SOLUTION KEY: d LEVELS AT SYMMETRY POINTS OF CUBIC CRYSTALS, LIMITS AND SCALING [30 marks]

PROBLEM

An electrode of body-centred cubic iron in a memory stack is modelled as an unbounded cubic crystal. Each atom carries five orthonormal d orbitals of common energy Ed. Hopping between atoms obeys two-centre theory: along a bond, the integrals are s = ddσ, p = ddπ and d = ddδ. Primes mark the second neighbour shell. One spin direction is treated. Spin-orbit coupling and mixing with s and p bands are left out.

Find the separation W = E(H25') − E(H12), its limits and crossovers, and its value for assumed integrals. Treat the face-centred cubic lattice with first neighbours for comparison.

Conventions: a is the cubic lattice constant, and Bloch sums carry the phase exp(ik·R). The point H is k = (2π/a)(0,0,1) in the bcc lattice, and X is the same vector in the fcc lattice. Γ25' and H25' denote the threefold levels (xy, yz, zx). Γ12 and H12 denote the twofold levels (x²−y², 3z²−r²).

PART A. Energy of one bond [4 marks]

Write each d orbital as r·Qr times a radial function, with Q a real symmetric traceless 3×3 matrix and tr Q² = 1. For a bond along the unit vector u, define

A = u·Qu,  B = |Qu|².

The σ orbital of the bond has the matrix √(3/2)(uuᵀ − 1/3), so its weight in Q is 3A²/2. The two π orbitals have the matrices (uvᵀ + vuᵀ)/√2 with v perpendicular to u. Their total weight is 2(B − A²). The δ orbitals take the rest. The diagonal hopping element is therefore

t(u) = d + (3/2)A²(s − d) + 2(B − A²)(p − d).

For xy, A = √2 uₓu_y and B = (uₓ² + u_y²)/2. For x²−y², A = (uₓ² − u_y²)/√2 and B is the same.

PART B. Levels [7 marks]

bcc, first shell. All eight bonds have uₓ² = u_y² = u_z² = 1/3. For xy this gives A² = 2/9 and B = 1/3. For x²−y² it gives A = 0 and B = 1/3. At Γ every phase is 1. Cubic symmetry forbids mixing of the threefold and twofold sets, so the diagonal sums are the levels:

Γ25' − Ed = (8/9)(3s + 2p + 4d)
Γ12 − Ed = (8/3)(2p + d)

At H each first-shell phase is exp(±iπ) = −1, so both sums change sign.

bcc, second shell. The six bonds lie along the cubic axes. For xy, four of them give p' and two give d'. For x²−y², four give 3s'/4 + d'/4 and two give d'. The sums are 4p' + 2d' and 3s' + 3d'. At H the phases of this shell are 1, so its sums keep their sign:

H25' − Ed = −(8/9)(3s + 2p + 4d) + 4p' + 2d'
H12 − Ed = −(8/3)(2p + d) + 3s' + 3d'

With K = −3s + 4p − d, and K' formed alike from the primed integrals, subtraction gives

W = E(H25') − E(H12) = (8/9)K + K'
D = E(Γ12) − E(Γ25') = (8/9)K − K'.

The same combination governs both shells. They add at H and oppose each other at Γ. Ed cancels, so a spin-dependent Ed leaves W unchanged if the integrals do not depend on spin.

fcc, first shell. The same bond formula gives these sums over the four bonds in the plane z = 0 and the eight bonds out of it:

orbital | in plane | out of plane
xy | 3s + d | 4p + 4d
xz or yz | 2p + 2d | 3s + 2p + 3d
x²−y² | 4p | (3/2)s + 2p + (9/2)d
3z²−r² | s + 3d | (1/2)s + 6p + (3/2)d

At Γ the columns add. At X the out-of-plane phases are −1 and the second column is subtracted. The orbitals xy, x²−y², 3z²−r² and the pair (xz, yz) belong to different representations at X, so they do not mix. Relative to Ed:

Γ25' = 3s + 4p + 5d
Γ12 = (3/2)s + 6p + (9/2)d
X3 (xy) = 3s − 4p − 3d
X5 (xz, yz) = −3s − d
X2 (x²−y²) = −(3/2)s + 2p − (9/2)d
X1 (3z²−r²) = (1/2)s − 6p + (3/2)d

PART C. Dimensional analysis [3 marks]

Take s < 0 and use V = −s as the energy unit, with x = p/V and y = d/V. Let every integral fall with bond length R as R⁻ⁿ, with the same n. The second bcc shell lies farther out by the factor 2/√3, hence

K'/K = ρ = (√3/2)ⁿ
W = V(3 + 4x − y)(8/9 + ρ).

The energy unit, the anisotropy and the range of the hopping appear as three separate factors. The lattice constant enters through V alone, because x, y and ρ are ratios that a uniform dilation preserves.

PART D. Regimes of the anisotropy [4 marks]

Parameter x, at fixed V and fixed y < 3, for x ≥ 0.
Small x: W → V(3 − y)(8/9 + ρ), with relative correction +4x/(3 − y).
Large x: W → 4xV(8/9 + ρ), with relative correction +(3 − y)/(4x).
The two leading forms are equal at x_c = (3 − y)/4. There the π term supplies half of W.

Parameter y, at fixed V and x ≥ 0.
Small |y|: W → V(3 + 4x)(8/9 + ρ), with relative correction −y/(3 + 4x).
Large |y|: W → −yV(8/9 + ρ), with relative correction −(3 + 4x)/y.
The leading forms have equal size at |y| = 3 + 4x. On the positive side, y = 3 + 4x makes K and K' vanish together. All five levels then coincide at H, and all five coincide at Γ. Beyond this value H12 lies above H25'.

PART E. Regimes of the range exponent [4 marks]

Let λ = ln(2/√3), so that ρ = exp(−nλ), and hold the first-shell integrals fixed with K > 0.

Large n: W → (8/9)K, with relative correction (9/8)exp(−nλ). This correction falls to one tenth at n = ln(45/4)/λ = 16.8.

Small n, a formal limit of the power law: ρ = 1 − nλ + …, so W → (17/9)K with relative correction −(9/17)nλ.

Crossover: the two shells contribute equally to W when ρ = 8/9, that is at

n_c = ln(9/8)/λ = 0.819.

At the same n_c the splitting D vanishes. For n > n_c, Γ12 lies above Γ25'. For n < n_c the order is reversed. The order at H does not depend on n.

The two separations approach the first-shell value 8/9 from opposite sides as n grows, W/K from above and D/K from below. Both are plotted against n in units of K, with the first-shell integrals held fixed. D/K changes sign at n_c = 0.819, whereas W/K stays positive.

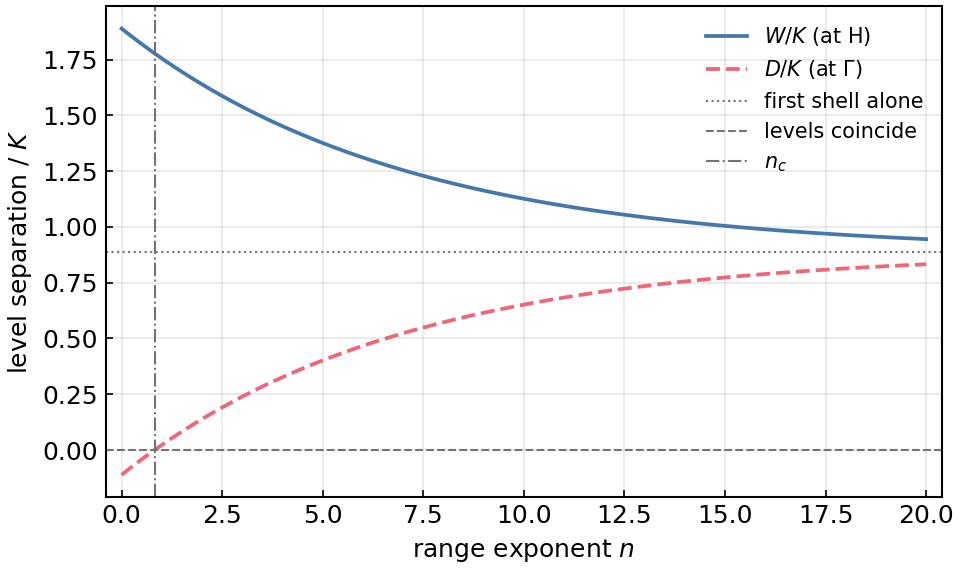

PART F. Regimes of the lattice constant [2 marks]

Let a = a₀(1 + ε), where a₀ is the reference lattice constant and W₀ the separation there. Then W = W₀(1 + ε)⁻ⁿ.

Small |ε|: W/W₀ = 1 − nε + n(n + 1)ε²/2 + …
Large ε: W/W₀ = ε⁻ⁿ(1 − n/ε + …)

The leading forms 1 and ε⁻ⁿ cross at ε = 1. The linear correction to the first form already reaches size one at ε = 1/n.

PART G. Comparison: total d separation at X in the fcc lattice [2 marks]

Set d = 0. In units of V, the X levels relative to Ed are X5 = 3, X2 = 3/2 + 2x, X1 = −1/2 − 6x and X3 = −3 − 4x. For x ≥ 0 the highest level is X5 or X2, and the lowest is X3 or X1. Highest minus lowest is

V(6 + 4x) for x ≤ 3/4 (X5 to X3)
V(9/2 + 6x) for 3/4 ≤ x ≤ 5/4 (X2 to X3)
V(2 + 8x) for x ≥ 5/4 (X2 to X1).

The small-x limit is six times V, with relative correction 2x/3. The large-x limit is 8xV with relative correction 1/(4x). Unlike W, this separation has kinks, because the levels that bound it change at x = 3/4 and x = 5/4.

PART H. Numbers for the iron electrode [4 marks]

Assumed model parameters at the reference lattice constant: s = −0.6 eV, p = 0.4 eV, d = −0.1 eV and n = 5. The level energies below are results of this model.

Ratios: x = 0.667, y = −0.167, ρ = 0.487.

Levels relative to Ed:
H25': 1.93 eV
H12: −2.89 eV
Γ12: 0.844 eV
Γ25': −0.562 eV

The first shell alone gives W = 3.11 eV. Both shells give

W = 4.82 eV,

while D = 1.41 eV. The second shell supplies the fraction 0.354 of W, more than one third, so the large-n limit is not a sufficient estimate here.

Position among the regimes: x lies below x_c = 0.792, but the small-x correction 4x/(3 − y) is 0.842, so the π term must be kept in full. The small-y correction is 0.0294, which is below one twentieth. For this W, d can be dropped at that accuracy.

Heating. The compiled linear expansion coefficient of bcc iron is 11.8 ppm/K at 293 K (Kaye and Laby Online). Taken as constant over a rise of 100 K in a freely expanding electrode, it gives ε = αΔT and changes W by −28.3 meV. This is the effect of dilation alone.

Pressure. The compiled bulk modulus is M = 173 GPa at 4 K (listed by Sha, 2006). To first order, a hydrostatic pressure P gives ε = −P/(3M) and ΔW = nPW/(3M). For P = 1 GPa at that temperature, W changes by 46.4 meV. Compression widens the separation and heating narrows it, while x, y and the level order stay the same.

FINAL ANSWER

W = (8/9)(−3s + 4p − d) + (−3s' + 4p' − d'), which is 4.82 eV for the assumed integrals.